# Memory time of a purged pod with sorbing walls: limits and scaling

## 1. Model and result

Premises:

- The pod gas is well mixed, with volume $V$ and HCl concentration $C(t)$ (amount per volume).
- The wall has area $A$ and surface density $s(t)$ (amount per area). Sorption is linear and reversible; at equilibrium $s=KC$, so $K$ is a length.
- Purge gas free of HCl enters at constant volume flow $Q$; pod gas leaves at the same flow. Temperature and pressure are constant.
- At $t=0$ gas and wall are in equilibrium: $C=C_0$, $s=KC_0$.

In local equilibrium $s=KC$ holds at every instant. The pod then holds the amount $(V+KA)C$, and the outflow removes $QC$ per unit time:

$$(V+KA)\frac{dC}{dt}=-QC \quad\Rightarrow\quad C=C_0\exp\!\left[-\frac{Qt}{V+KA}\right].$$

The memory time is the e-folding time

$$T=\frac{V+KA}{Q}=\frac VQ\left(1+\frac{KA}{V}\right).$$

To reach $C/C_0=r<1$ takes $t_r=T\,\ell$ with $\ell=\ln(1/r)$. The wall-free pod needs $(V/Q)\,\ell$. Sorption lengthens the purge by the factor $1+KA/V$, whatever the target $r$.

## 2. Dimensional analysis

To find where local equilibrium ends, give the wall a finite exchange velocity $k$. The net flux from gas to wall is $k(C-s/K)$.

The variables are $C, C_0, t, Q, V, A, K, k$: eight quantities in three dimensions (amount, length, time). Five independent groups follow:

$$c=\frac{C}{C_0},\quad \tau=\frac{Qt}{V},\quad \kappa=\frac{KA}{V},\quad \beta=\frac{kA}{Q},\quad \frac{A^{3/2}}{V}.$$

The balances contain $A$ through the products $KA$ and $kA$, so the last group drops out. With $\theta=s/(KC_0)$,

$$\frac{dc}{d\tau}=-c-\beta(c-\theta),\qquad \kappa\frac{d\theta}{d\tau}=\beta(c-\theta),\qquad c(0)=\theta(0)=1.$$

- $\kappa$: wall capacity over gas capacity.
- $\beta$: wall exchange over purge flow.
- $C_0$ sets no regime, because the equations are linear.

## 3. Capacity: small and large $\kappa$ in local equilibrium

**Purge time.** The two limits of $T$ are

$$T=\frac VQ(1+\kappa)\quad(\kappa\ll1),\qquad T=\frac{KA}{Q}\left(1+\frac1\kappa\right)\quad(\kappa\gg1).$$

Each correction is complete, since $T$ is a sum of two terms. For $\kappa\gg1$ the gas volume drops out at leading order.

**Crossover.** The leading terms are equal at $\kappa=1$, that is, $K=V/A$. The logarithmic slopes show the change of regime:

$$\frac{\partial\ln T}{\partial\ln V}=\frac{1}{1+\kappa},\qquad \frac{\partial\ln T}{\partial\ln K}=\frac{\partial\ln T}{\partial\ln A}=\frac{\kappa}{1+\kappa}.$$

**Concentration at fixed time.** Relative to the wall-free pod,

$$\frac{c}{e^{-\tau}}=\exp\!\left[\frac{\kappa\tau}{1+\kappa}\right]=1+\kappa\tau+\dots$$

A small $\kappa$ is not enough to neglect the wall: the condition is $\kappa\tau\ll1$. A weakly sorbing wall takes over the residual concentration at $\tau\sim1/\kappa$.

For large $\kappa$,

$$c=e^{-\tau/\kappa}\exp\!\left[\frac{\tau}{\kappa(1+\kappa)}\right],$$

so the leading relative correction to $e^{-\tau/\kappa}$ is $\tau/\kappa^2$.

**Pod size.** Scale all lengths of a pod by $\sigma$ at fixed $Q$ and $K$. Then $V\to\sigma^3V$ and $A\to\sigma^2A$, and

$$T(\sigma)=\frac{\sigma^3V+\sigma^2KA}{Q},\qquad \frac{d\ln T}{d\ln\sigma}=\frac{3\sigma+2\kappa}{\sigma+\kappa},$$

with $\kappa$ taken at $\sigma=1$. Small pods follow $\sigma^2$, large pods $\sigma^3$; the crossover is at $\sigma=\kappa$.

## 4. Finite exchange: two memory times

Insert $e^{-\tau/\mu}$ into the two balances. With $g=\kappa/\beta$, the scaled decay times $\mu$ obey

$$(\mu-1)(\mu-g)=\kappa\mu .$$

The difference (left side minus right side) is negative at $\mu=1$ and at $\mu=g$. Hence the two roots enclose both values: $\mu_f<\min(1,g)$ and $\mu_s>\max(1,g)$. Explicitly,

$$\mu_{s,f}=\tfrac12\left[1+\kappa+g\pm\sqrt{(1+\kappa+g)^2-4g}\,\right].$$

The initial conditions give $c(0)=1$ and $c'(0)=-1$, so

$$c=a_se^{-\tau/\mu_s}+(1-a_s)e^{-\tau/\mu_f},\qquad a_s=\frac{\mu_s(1-\mu_f)}{\mu_s-\mu_f}.$$

**Fast exchange, $\beta\to\infty$ at fixed $\kappa$.** Write the quadratic as $\mu=1+\kappa\mu/(\mu-g)$ and expand in small $g$:

$$\mu_s=1+\kappa+\frac{\kappa^2}{\beta(1+\kappa)}+O(\beta^{-2}).$$

The first two terms are local equilibrium. Since $\mu/(\mu-g)>1$ on the slow root, $\mu_s>1+\kappa$ for every finite $\beta$: finite exchange lengthens the late decay.

**Slow exchange, $\beta\to0$ at fixed $\kappa$.** Write $\mu=g+\kappa\mu/(\mu-1)$ and expand in large $\mu$:

$$\mu_s=\frac{\kappa}{\beta}+\kappa+\beta+O(\beta^2),\qquad a_s=\beta+O(\beta^2).$$

The gas first washes out as $e^{-\tau}$, then follows a slow tail that starts near $c=\beta$. The two meet at $\tau\approx\ln(1/\beta)$.

**Capacity at fixed $\beta$.** The same two rearrangements give

$$\mu_s=1+\kappa+\frac{\kappa^2}{\beta}+\dots\quad(\kappa\to0),$$

$$\mu_s=\kappa\left(1+\frac1\beta\right)+\frac{\beta}{1+\beta}+\dots\quad(\kappa\to\infty).$$

For a weak wall the exchange rate enters at second order in $\kappa$. For a strong wall it enters at leading order.

**Conserved area.** Everything initially in the pod leaves through the outlet. Therefore

$$\int_0^\infty \frac{C}{C_0}\,dt=\frac{V+KA}{Q}$$

for every $k>0$. Exchange kinetics reshapes the decay curve and leaves its area unchanged.

## 5. Flow: the floor of the memory time

Let $T_s=\mu_sV/Q$ be the late e-folding time, and hold $k$ fixed while $Q$ varies.

$$T_s=\frac{V+KA}{Q}+\frac Kk\,\frac{\kappa}{1+\kappa}+\dots\quad(Q\to0),$$

$$T_s=\frac Kk+\frac{KA}{Q}+\frac{kAV}{Q^2}+\dots\quad(Q\to\infty).$$

At low flow the time falls as $1/Q$. At high flow it approaches the floor $K/k$, and the gas used per e-fold, $QT_s$, grows in proportion to $Q$.

The leading terms cross at

$$Q_\times=\frac{k(V+KA)}{K},\qquad \beta_\times=\frac{\kappa}{1+\kappa}.$$

There $g=1+\kappa$, and the quadratic gives

$$\mu_s=(1+\kappa)\left[1+\sqrt{\frac{\kappa}{1+\kappa}}\right].$$

At the crossover the true late time exceeds either asymptote by the bracket, which lies between 1 and 2.

## 6. Target: shallow and deep purges

**Deep target, fast exchange.** For large $\beta$ at fixed $r$ the fast term is exponentially small. The slow amplitude is

$$a_s=1-\frac{\kappa^2}{\beta(1+\kappa)^2}+\dots$$

Solving $a_se^{-\tau/\mu_s}=r$ to first order in $1/\beta$ gives

$$t_r=\frac{V+KA}{Q}\,\ell+\frac Kk\,\frac{\kappa}{1+\kappa}(\ell-1)+\dots$$

The correction changes sign at $\ell=1$, or $r=1/e$. Slower exchange lets the gas reach shallow targets earlier and deep targets later, as the conserved area requires.

**Deep target, slow exchange.** For $r\ll\beta\ll1$ the tail decides, and at leading order

$$t_r\approx\frac Kk\ln\frac{kA}{Qr}.$$

For $\beta\ll r$ the gas reaches the target before the tail appears, and $t_r\approx(V/Q)\,\ell$. The crossover is at $r\sim\beta$.

**Shallow target.** Differentiating the gas balance once more at $\tau=0$ gives

$$c=1-\tau+\frac{1+\beta}{2}\tau^2+\dots$$

The initial slope is that of the wall-free pod for every finite $\beta$. Local equilibrium has the slope $-1/(1+\kappa)$ instead. The limits $\tau\to0$ and $\beta\to\infty$ do not commute: the equilibrium slope sets in after the fast time $\mu_f\approx\kappa/[\beta(1+\kappa)]$.

## 7. Numbers: HCl in a model cyclic olefin polymer pod

The conditions are $V=$ 0.04 m³, $A=$ 0.8 m², $Q=$ 400 cm³/s and target $r=$ 0.01. The wall parameters are assumed: $K=$ 0.5 m and $k=$ 0.4 cm/s. The results belong to this model, not to a measured polymer.

**Groups.** $\kappa=$ 10 and $\beta=$ 8. The capacity crossover lies at $K=V/A=$ 5 cm, below the assumed $K$, so the wall holds more HCl than the gas: a fraction 0.909 of the total.

**Purge to the target.**

| Description | Time (s) |
|---|---|
| Wall-free pod | 461 |
| Local equilibrium | 5070 |
| Equilibrium plus first exchange correction | 5480 |
| Full two-time solution | 5470 |

Sorption multiplies the wall-free time by 11 in local equilibrium. The first correction brings the estimate to within 0.055 % of the full solution.

If the purge stops after the wall-free time, local equilibrium leaves $C/C_0=r^{1/(1+\kappa)}=$ 0.658 instead of 0.01.

**Raising the flow.** The floor is $K/k=$ 125 s, and the crossover flow is $Q_\times=$ 3520 cm³/s. Late e-folding times at fixed $k$:

| $Q$ (cm³/s) | $\beta$ | $T_s$ (s) | $(V+KA)/Q$ (s) | $K/k+KA/Q$ (s) |
|---|---|---|---|---|
| 400 | 8 | 1210 | 1100 | 1125 |
| 4000 | 0.800 | 230 | 110 | 225 |
| 40000 | 0.0800 | 135 | 11 | 135 |

The first row lies below $Q_\times$, the other two above it. From the second row to the third, the flow rises by the factor 10, while the late time falls by the factor 1.70. Since $\mu_s>g$, the late time $T_s$ exceeds $K/k$ at every flow. A late e-folding time below 125 s therefore requires a smaller $K/k$.

The crossover from the $1/Q$ fall to the floor $K/k$ is shown by plotting the late e-folding time $T_s$ against $Q$, with $V=$ 0.04 m³, $A=$ 0.8 m², $K=$ 0.5 m and $k=$ 0.4 cm/s held fixed. The full result stays above both asymptotes and approaches one at each end of the flow range. Where they cross, at $Q_\times$, it exceeds them by the factor 1.95.

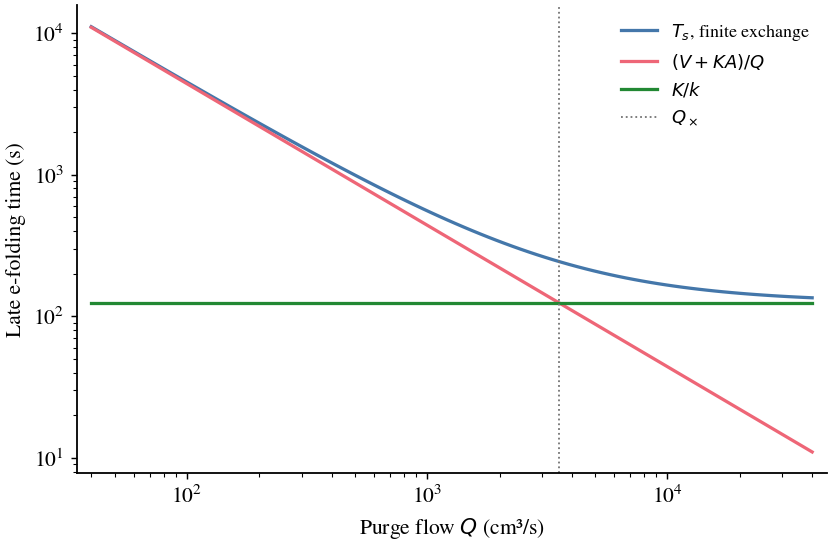

